# Nonlinear conductivity endpoint for a trace strong acid in rinse water

The conductivity of rinse water carrying a trace of acid has two linear regimes with different slopes. The acid here is HF, treated as fully dissociated into H⁺ and F⁻.

## Model and conventions

Let $c$ be the acid concentration, $h$ the concentration of H⁺ and $K_w$ the ion product of water, with activity coefficients set to one. No other ions are present. Charge balance reads

$$h=c+\frac{K_w}{h},\qquad\text{so}\qquad h=\frac c2+\sqrt{\frac{c^2}{4}+K_w}.$$

With constant molar ionic conductivities $\lambda_H,\lambda_{OH},\lambda_A$ (A⁻ is the acid anion), the conductivity is

$$\kappa=\lambda_H h+\lambda_{OH}\frac{K_w}{h}+\lambda_A c .$$

## Dimensional analysis

Six quantities enter: $\kappa,c,K_w$ and three $\lambda$'s. Their dimensions are built from two independent ones, concentration and molar conductivity, so four dimensionless groups remain. The algebra reduces them to three. Define

$$x=\frac{c}{2\sqrt{K_w}},\quad S=\lambda_H+\lambda_{OH},\quad \kappa_0=S\sqrt{K_w},\quad r=\frac{\lambda_H-\lambda_{OH}+2\lambda_A}{S}.$$

Here $\kappa_0$ is the conductivity of pure water. Since $h=\sqrt{K_w}\,(\sqrt{1+x^2}+x)$ and $K_w/h=\sqrt{K_w}\,(\sqrt{1+x^2}-x)$,

$$\boxed{\,y\equiv\frac{\kappa}{\kappa_0}=\sqrt{1+x^2}+r\,x\,}$$

The slope and curvature are

$$\frac{dy}{dx}=r+\frac{x}{\sqrt{1+x^2}},\qquad \frac{d^2y}{dx^2}=\frac{1}{(1+x^2)^{3/2}}>0 .$$

The slope therefore rises steadily. Because $d\kappa/dc=(S/2)\,dy/dx$, it goes from $(\lambda_H-\lambda_{OH})/2+\lambda_A$ at $c=0$ to $\lambda_H+\lambda_A$ as $c\to\infty$.

## Small and large acid concentration

Expanding the square root gives

$$y=1+rx+\frac{x^2}{2}+\dots\quad(x\ll1),\qquad y=(1+r)x+\frac1{2x}+\dots\quad(x\gg1).$$

In dimensional form:

- **Water-dominated:** $\kappa\approx S\sqrt{K_w}+\left(\frac{\lambda_H-\lambda_{OH}}2+\lambda_A\right)c+\dfrac{S c^2}{8\sqrt{K_w}}$.
- **Acid-dominated:** $\kappa\approx(\lambda_H+\lambda_A)c+\dfrac{S K_w}{c}$.

The acid-dominated line has no constant term: added acid suppresses the ions supplied by water.

The lines $1+rx$ and $(1+r)x$ meet at $x=1$, so the crossover is $c_\times=2\sqrt{K_w}$, whatever the ionic conductivities. The slope is halfway between its limits earlier, at $x=1/\sqrt3$.

## Small and large ion product

At fixed $c>0$, the same two expansions describe $K_w$. For $K_w\ll c^2/4$ the acid-dominated form holds, with a correction linear in $K_w$. For $K_w\gg c^2/4$ the water-dominated form holds, with a background that grows as $\sqrt{K_w}$. The crossover is $K_w=c^2/4$. Both limiting slopes are independent of $K_w$.

## Small and large ionic conductivities

The ionic conductivities set the scale $S$ and the shape parameter $r$. Writing

$$r=-1+\frac{2(\lambda_H+\lambda_A)}{\lambda_H+\lambda_{OH}}$$

shows that $r>-1$ and gives these limits, with the other two conductivities held fixed:

| Parameter | Small value | Large value | Crossover |
|---|---|---|---|
| $\lambda_A$ | $r=\frac{\lambda_H-\lambda_{OH}}S+\frac{2\lambda_A}S$ | $r=\frac{2\lambda_A}S+\frac{\lambda_H-\lambda_{OH}}S$ | $\lambda_A=\lvert\lambda_H-\lambda_{OH}\rvert/2$ |
| $\lambda_{OH}$ | $r\approx1+\frac{2\lambda_A}{\lambda_H}-\frac{2(\lambda_H+\lambda_A)\lambda_{OH}}{\lambda_H^2}$ | $r\approx-1+\frac{2(\lambda_H+\lambda_A)}{\lambda_{OH}}$ | $\lambda_{OH}=\lambda_H$ |
| $\lambda_H$ | $r\approx-1+\frac{2\lambda_A}{\lambda_{OH}}+\frac{2(\lambda_{OH}-\lambda_A)\lambda_H}{\lambda_{OH}^2}$ | $r\approx1-\frac{2(\lambda_{OH}-\lambda_A)}{\lambda_H}$ | $\lambda_H=\lambda_{OH}$ |

In the first row the crossover equates the magnitudes of the two terms. In the other rows it puts $r$ halfway between its limits.

The value of $r$ then fixes the form of the endpoint curve:

- **$0<r\ll1$:** the linear and quadratic terms are equal at $x=2r$. Between $2r$ and 1 the excess $y-1$ is mainly quadratic.
- **$r\gg1$:** $y-1\approx rx$ at every $x>0$. The relative correction $(\sqrt{1+x^2}-1)/(rx)$ lies between 0 and $1/r$.
- **$-1<r<0$:** conductivity first falls, reaching $y=\sqrt{1-r^2}$ at $x=-r/\sqrt{1-r^2}$. A reading between this minimum and $y=1$ then corresponds to two concentrations.

## From reading to concentration

For $r>0$ and $x\ge0$, the boxed result gives $y^2-1+r^2=(x+r\sqrt{1+x^2})^2$. Taking the positive root and eliminating $\sqrt{1+x^2}=y-rx$ yields

$$x=\frac{y^2-1}{ry+\sqrt{y^2-1+r^2}},\qquad c=2\sqrt{K_w}\,x .$$

Near pure water, with $\delta=y-1\ll r^2$, this becomes $x\approx\delta/r-\delta^2/(2r^3)$. For $y\gg1$ at fixed $r$, it becomes $x\approx y/(1+r)-1/(2y)$.

A linear calibration that subtracts $\kappa_0$ and divides by the high-concentration slope gives instead

$$\frac{c_{\rm lin}}{c}=\frac{y-1}{(1+r)x}=\frac{r+(\sqrt{1+x^2}-1)/x}{1+r}.$$

For $r>0$ this ratio lies between $r/(1+r)$ and 1, so the calibration reports too little acid. At large $x$ the missing concentration tends to $2\sqrt{K_w}/(1+r)$.

## Numbers for a trace-HF model

Take $\lambda_i=Fu_i$, where $F$ is the Faraday constant and $u_i$ the magnitude of the ionic mobility. The assumed mobilities are 3.6 × 10⁻³ cm²/(V s) for H⁺, 2.0 × 10⁻³ cm²/(V s) for OH⁻ and 5.7 × 10⁻⁴ cm²/(V s) for F⁻. The assumed ion product is 10⁻¹⁴ mol²/L². All numbers below belong to this model.

They give $r=$ 0.489, $\kappa_0=$ 0.0540 µS/cm and $c_\times=$ 2.00 × 10⁻⁷ mol/L. The high-concentration slope is 3.04 times the slope at pure water. A given small conductivity error therefore produces a concentration error larger by this factor near pure water.

Acid concentration $c$ is varied in the plot of $\kappa$ and its two limiting lines, with $K_w=$ 10⁻¹⁴ mol²/L² and the mobilities fixed at the values above. The full curve leaves the water-dominated line and approaches the acid-dominated line from above. The two lines meet at $c_\times$, where the full conductivity is 0.103 µS/cm, compared with 0.0805 µS/cm on the lines.

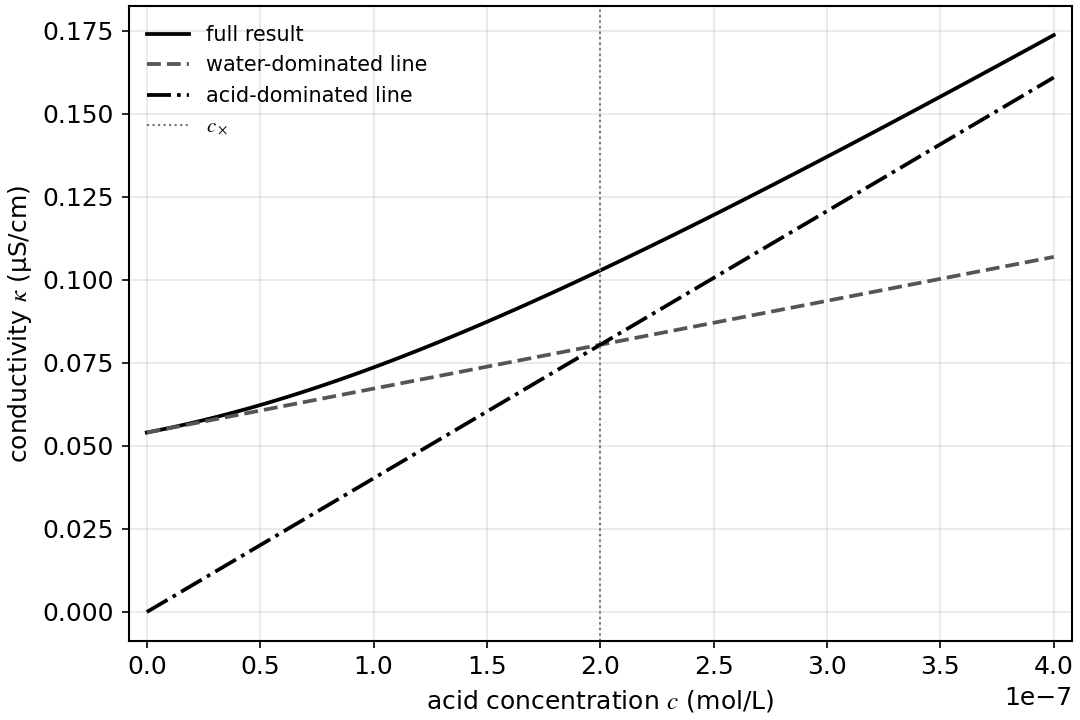

| $c$ (mol/L) | $\kappa$ (µS/cm) | Resistivity (MΩ cm) | Slope / high-$c$ slope | $c_{\rm lin}/c$ |
|---|---|---|---|---|
| 10⁻⁸ | 0.0554 | 18.0 | 0.362 | 0.345 |
| 5 × 10⁻⁸ | 0.0623 | 16.1 | 0.491 | 0.411 |
| 2 × 10⁻⁷ | 0.103 | 9.72 | 0.803 | 0.607 |
| 2 × 10⁻⁶ | 0.807 | 1.24 | 0.997 | 0.936 |

For an endpoint reading of 0.060 µS/cm, the nonlinear inversion gives $c=$ 3.79 × 10⁻⁸ mol/L. The linear calibration gives 1.48 × 10⁻⁸ mol/L.

### Width of the crossover

Choose a relative tolerance $\varepsilon=$ 0.01. Since $\sqrt{1+x^2}-1<x^2/2$ for $x>0$, the pure-water slope reproduces the excess $\kappa-\kappa_0$, with an error below $\varepsilon$ times the linear term, for

$$c\le4r\varepsilon\sqrt{K_w}.$$

Since $\sqrt{1+x^2}-x<1/(2x)$, the acid-dominated line reproduces the total $\kappa$, with an error below $\varepsilon$ times that line, for

$$c\ge\frac{2\sqrt{K_w}}{\sqrt{2(1+r)\varepsilon}} .$$

These limits are 1.96 × 10⁻⁹ mol/L and 1.16 × 10⁻⁶ mol/L. Between them, the full formula covers a concentration ratio of 592.

### Consistency of full dissociation

Now let HF and F⁻ be the sole fluoride species, with an assumed acid constant $K_a=$ 7 × 10⁻⁴ mol/L. Mass action makes the undissociated share $h/(K_a+h)$. Incomplete dissociation lowers $h$, so inserting the strong-acid $h$ gives an upper bound. The bound equals $\varepsilon$ at

$$h_\varepsilon=\frac{\varepsilon K_a}{1-\varepsilon},\qquad c_\varepsilon=h_\varepsilon-\frac{K_w}{h_\varepsilon}.$$

Here $c_\varepsilon=$ 7.07 × 10⁻⁶ mol/L. This exceeds the start of the acid-dominated range, so the model has a window in which the acid-dominated line meets its tolerance and the undissociated share stays below $\varepsilon$.